Dear Clara,

For CF₄ that partly flows around your narrow microwave plasma columns, the surviving fraction after $N$ equal stages with full remixing is

$$S_N=\left[f+(1-f)\exp\!\left(-\frac{\mathrm{SIE}}{(1-f)N\beta}\right)\right]^N .$$

Here $f$ is the fraction of the gas flow that misses the column in each stage, SIE is the total specific input energy, and $\beta$ is the energy density that characterises destruction inside a column. Two consequences follow. At fixed $N$, no amount of power brings $S_N$ down to $f^N$. At fixed total energy, more stages lower $S_N$ towards $\exp(-\mathrm{SIE}/\beta)$. I derive all of this below and then work through one case.

## Premises and conventions

Let $Q$ be the total gas flow, expressed as volume per time at a fixed reference temperature and pressure. For an ideal gas this is a count of molecules per time, so heating the gas does not change $Q$. Let $P$ be the total microwave power absorbed in all stages together. Then

$$\mathrm{SIE}=\frac{P}{Q},\qquad x=\frac{\mathrm{SIE}}{\beta}.$$

The model rests on six premises.

1. CF₄ is dilute in a carrier of nitrogen and water vapour, and $Q$ is taken as the same at every stage inlet.
2. Each stage absorbs the power $P/N$, and all of it goes into the gas that passes through the column.
3. In each stage a fraction $f$ of the flow, with $0<f<1$, passes around the column. It receives no energy and loses no CF₄.
4. Inside a column, all gas at the same axial position has received the same energy per reference volume, $w$. The CF₄ flow $F$ in the column obeys $dF/dw=-F/\beta$, with the same constant $\beta$ in every stage.
5. Destruction stops at the column exit, and CF₄ does not form again.
6. Before the next stage, column gas and bypass gas mix completely.

Note that $f$ is a fraction of molecular flow. It is not the fraction of the tube's cross-section that lies outside the plasma.

## One column, then one stage

The column carries the gas flow $(1-f)Q$ and absorbs $P/N$. Its gas therefore leaves with the energy density

$$w_{\rm out}=\frac{P/N}{(1-f)Q}=\frac{\mathrm{SIE}}{(1-f)N}.$$

The factor $1/(1-f)$ appears because the energy is shared by the treated gas alone. Separating the variables in premise 4 gives

$$\int_{F_{\rm in}}^{F_{\rm out}}\frac{dF}{F}=-\frac{1}{\beta}\int_0^{w_{\rm out}}dw
\quad\Longrightarrow\quad
\frac{F_{\rm out}}{F_{\rm in}}=e^{-u},\qquad u=\frac{x}{(1-f)N}.$$

Now let the CF₄ flow entering the whole stage be $G$. The entering gas is uniform, so CF₄ divides in the same proportion as the carrier: $fG$ goes around the column and $(1-f)G$ goes through it. The first part survives whole, and the second is multiplied by $e^{-u}$. The stage outlet carries

$$fG+(1-f)G\,e^{-u},$$

and the survival of one stage is

$$s=f+(1-f)e^{-u}.$$

## Why the stages multiply

Remixing makes the gas uniform again before the next inlet. The next stage therefore splits the remaining CF₄ in the proportion $f:(1-f)$, whatever happened upstream. Its survival is again $s$, because $f$, $Q$, $\beta$ and the stage power are unchanged. After $N$ stages the CF₄ flow has been multiplied by $s$ a total of $N$ times:

$$S_N=s^N=\left[f+(1-f)\exp\!\left(-\frac{x}{(1-f)N}\right)\right]^N. \tag{1}$$

This is the formula at the head of the letter.

The same result can be read molecule by molecule. With full remixing, the number $k$ of columns on a molecule's path is binomially distributed, with probability $1-f$ per stage. A path through $k$ columns has survival $e^{-ku}$. Averaging over $k$ gives

$$\sum_{k=0}^{N}\binom Nk f^{N-k}(1-f)^k e^{-ku}=\left[f+(1-f)e^{-u}\right]^N,$$

by the binomial theorem. Call $D=ku$ the dose. Since $k$ has mean $N(1-f)$ and variance $Nf(1-f)$,

$$\langle D\rangle=N(1-f)u=x,\qquad
\operatorname{var}D=Nf(1-f)u^2=\frac{f\,x^2}{(1-f)N}.$$

Adding stages at fixed total energy leaves the mean dose unchanged and narrows its spread.

Compare this with stages that do not remix, where the same gas goes around every column. The gas in the core then collects the dose $Nu=x/(1-f)$, and the outer gas collects none. The survival is

$$f+(1-f)e^{-x/(1-f)}=S_1,$$

for any number of stages. Within this model, dividing the power among columns without remixing gains nothing.

## The bypass floor

For finite power, $(1-f)e^{-u}$ is positive, so $s>f$ and

$$S_N>f^N. \tag{2}$$

As $x\to\infty$ at fixed $N$, $u\to\infty$ and $S_N\to f^N$. The floor is thus the greatest lower bound with respect to power. It is the $k=0$ term of the binomial sum: the fraction of molecules that missed every column.

Suppose you require a survival $S_*$, with $0<S_*<1$. Equation (2) demands $f^N<S_*$, or $N\ln f<\ln S_*$. Dividing by the negative number $\ln f$ reverses the inequality:

$$N>\frac{\ln S_*}{\ln f}. \tag{3}$$

If this condition fails, no finite power reaches the target. If it holds, some finite power does, because $S_N$ falls continuously from 1 towards $f^N$ as $x$ rises from zero.

## Many stages at fixed total energy

Let $\xi$ be the energy given to one stage, divided by $Q\beta$. For equal stages $\xi=x/N$. Define the logarithm of the stage survival,

$$L(\xi)=\ln M,\qquad M=f+(1-f)E,\qquad E=e^{-\xi/(1-f)},$$

so that $\ln S_N=N\,L(x/N)$. Since $E'=-E/(1-f)$ and $M'=-E$,

$$L'(\xi)=-\frac{E}{M},$$

$$L''(\xi)=-\frac{E'M-EM'}{M^2}
=\frac{E}{M^2}\left(\frac{M}{1-f}-E\right)
=\frac{f\,E}{(1-f)M^2}>0. \tag{4}$$

At $\xi=0$ we have $E=M=1$, hence $L(0)=0$, $L'(0)=-1$ and $L''(0)=f/(1-f)$.

**The limit.** By the definition of the derivative,

$$\lim_{N\to\infty}\ln S_N=x\lim_{\xi\to0}\frac{L(\xi)}{\xi}=x\,L'(0)=-x .$$

Therefore

$$\lim_{N\to\infty}S_N=e^{-x}=\exp\!\left(-\frac{\mathrm{SIE}}{\beta}\right). \tag{5}$$

The bypass fraction has dropped out. This is the survival that a single column would give if all the gas passed through it, as setting $f=0$ in (1) shows.

**The direction of approach.** Differentiate the ratio in the limit:

$$\frac{d}{d\xi}\frac{L(\xi)}{\xi}=\frac{\xi L'(\xi)-L(\xi)}{\xi^2}.$$

The numerator is zero at $\xi=0$ and has the derivative $\xi L''(\xi)>0$, so it is positive for $\xi>0$. Thus $L(\xi)/\xi$ increases with $\xi$. Raising $N$ at fixed $x$ lowers $\xi=x/N$, and $\ln S_N=xL(\xi)/\xi$ falls. Every added remixed stage lowers the survival, even though the total power stays the same.

**The distance from the limit.** The inequality between arithmetic and geometric means gives $M^2\ge4f(1-f)E$. Inserting this in (4) yields

$$0<L''(\xi)\le\frac{1}{4(1-f)^2}.$$

Taylor's theorem with remainder states that $L(\xi)=-\xi+\tfrac12L''(\eta)\xi^2$ for some $\eta$ between 0 and $\xi$. Setting $\xi=x/N$ and multiplying by $N$ gives

$$-x<\ln S_N\le -x+\frac{x^2}{8N(1-f)^2}. \tag{6}$$

The upper bound tells you how many stages suffice for a chosen closeness to the limit. The leading term of the difference follows from $L''(0)$:

$$\ln S_N=-x+\frac{f\,x^2}{2(1-f)N}+O(N^{-2}).$$

The correction is half the variance of the dose found above. Uneven treatment raises the survival because some molecules get more energy than the mean while others get less, and the exponential is convex.

The two limits answer different questions. Unlimited power at fixed $N$ leads to $f^N$. Unlimited stages at fixed power lead to $e^{-x}$. For finite $N$ and $x$, $S_N$ lies above both values. The bypass floor $f^N$ itself tends to zero as stages are added, which leaves the energy as the remaining limit.

## Sharing and choosing the power

Equal sharing is the best division among the stages. If stage $j$ receives $\xi_j\ge0$ with $\sum_j\xi_j=x$, then $\ln S=\sum_jL(\xi_j)$. Because $L$ is strictly convex, Jensen's inequality gives

$$\sum_{j=1}^N L(\xi_j)\ge N\,L\!\left(\frac{x}{N}\right),$$

with equality when all $\xi_j$ are equal.

To find the power for a target $S_*$ that satisfies (3), take the $N$th root of (1):

$$S_*^{1/N}-f=(1-f)\exp\!\left(-\frac{x}{(1-f)N}\right).$$

Condition (3) makes the left side positive. Taking logarithms and using $P=xQ\beta$,

$$P_*(N)=Q\beta\,N(1-f)\ln\frac{1-f}{S_*^{1/N}-f}. \tag{7}$$

Since $S_N$ decreases both with $N$ and with $x$, the required power decreases as stages are added. It stays above $Q\beta\ln(1/S_*)$ by the lower bound in (6). It also tends to that value: for any $x>\ln(1/S_*)$, the limit (5) lies below $S_*$, so enough stages meet the target at that $x$.

## A worked case

Take a total flow of 500 cm³/s, referred to 273.15 K and 101325 Pa, with a CF₄ mole fraction of 0.001 at the inlet. The total absorbed power is 1500 W, and the target survival is $S_*=$ 0.05. For the model I assume a bypass fraction $f=$ 0.4 and $\beta=$ 0.75 J/cm³. The results below belong to this model system.

The specific input energy is

$$\mathrm{SIE}=\frac PQ=3\ \mathrm{J/cm^3},\qquad x=\frac{\mathrm{SIE}}{\beta}=4.$$

Condition (3) reads $N>$ 3.27, so at least 4 stages are needed, whatever the power. Equations (1) and (7) give the following values. The survival column uses the stated total power, divided equally among the stages.

| Stages $N$ | Floor $f^N$ | Survival $S_N$ | Total power for the target (W) |
|---|---|---|---|
| 1 | 0.400 | 0.401 | unreachable |
| 2 | 0.160 | 0.178 | unreachable |
| 3 | 0.0640 | 0.101 | unreachable |
| 4 | 0.0256 | 0.0694 | 1897 |
| 5 | 0.0102 | 0.0542 | 1565 |
| 6 | 0.00410 | 0.0455 | 1437 |

With the power you have, five stages miss the target and six meet it. Each of the six columns then absorbs 250 W. Four stages could also meet the target, but they would need more power than is available here.

One, three, four and six remixed stages are compared here with the limit of many stages, as survival against total absorbed power, for $Q=$ 500 cm³/s, $f=$ 0.4 and $\beta=$ 0.75 J/cm³. The curves for one and three stages level off above the target, while those for four and six cross it, six at the lower power. The many-stage curve lies below them all and has no bypass floor.

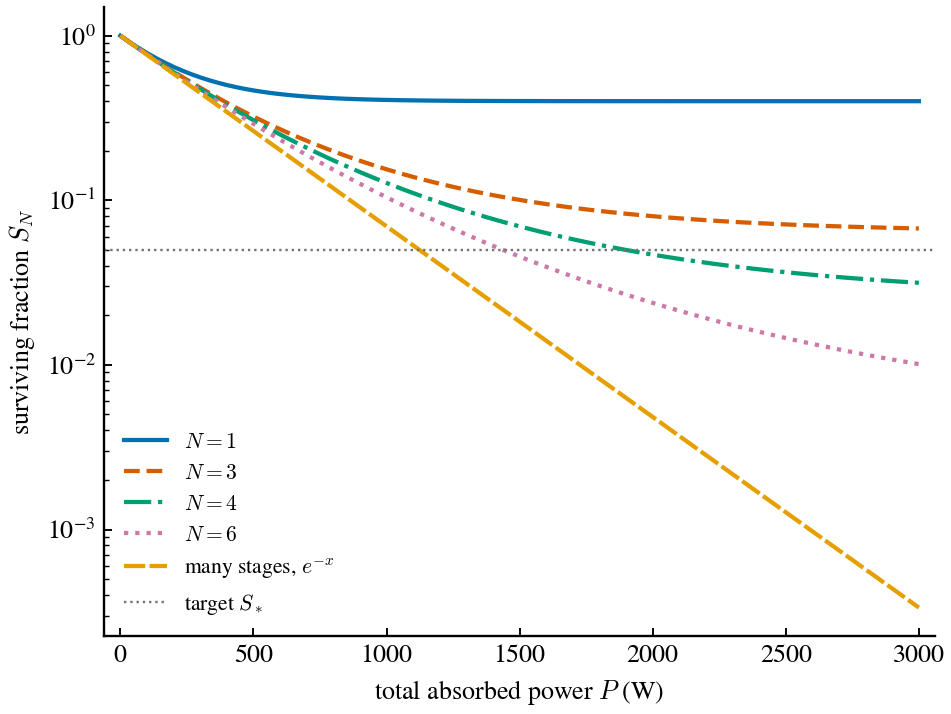

The bounds (6) provide a check on the last row. For six stages they place the survival between 0.0183 and 0.0462, and the table value lies between them. The lower number is also the limit for many stages at this power. Without remixing, the same six columns would leave a survival of 0.401, the value in the first row.

The gain can also be stated as energy per CF₄ molecule destroyed. The reference number density is $n_0=p_0/(k_BT_0)$, with $T_0$ and $p_0$ the reference temperature and pressure. If $y$ is the inlet mole fraction, $n_0Qy$ molecules of CF₄ enter per time and the fraction $1-S_N$ is destroyed. The energy per destroyed molecule is therefore

$$W_N=\frac{P}{n_0Q\,y\,(1-S_N)}.$$

It is 1160 eV for one stage and 730 eV for six remixed stages. The total power is the same in both cases; the six stages spread its effect over more of the CF₄.

Yours,
Martin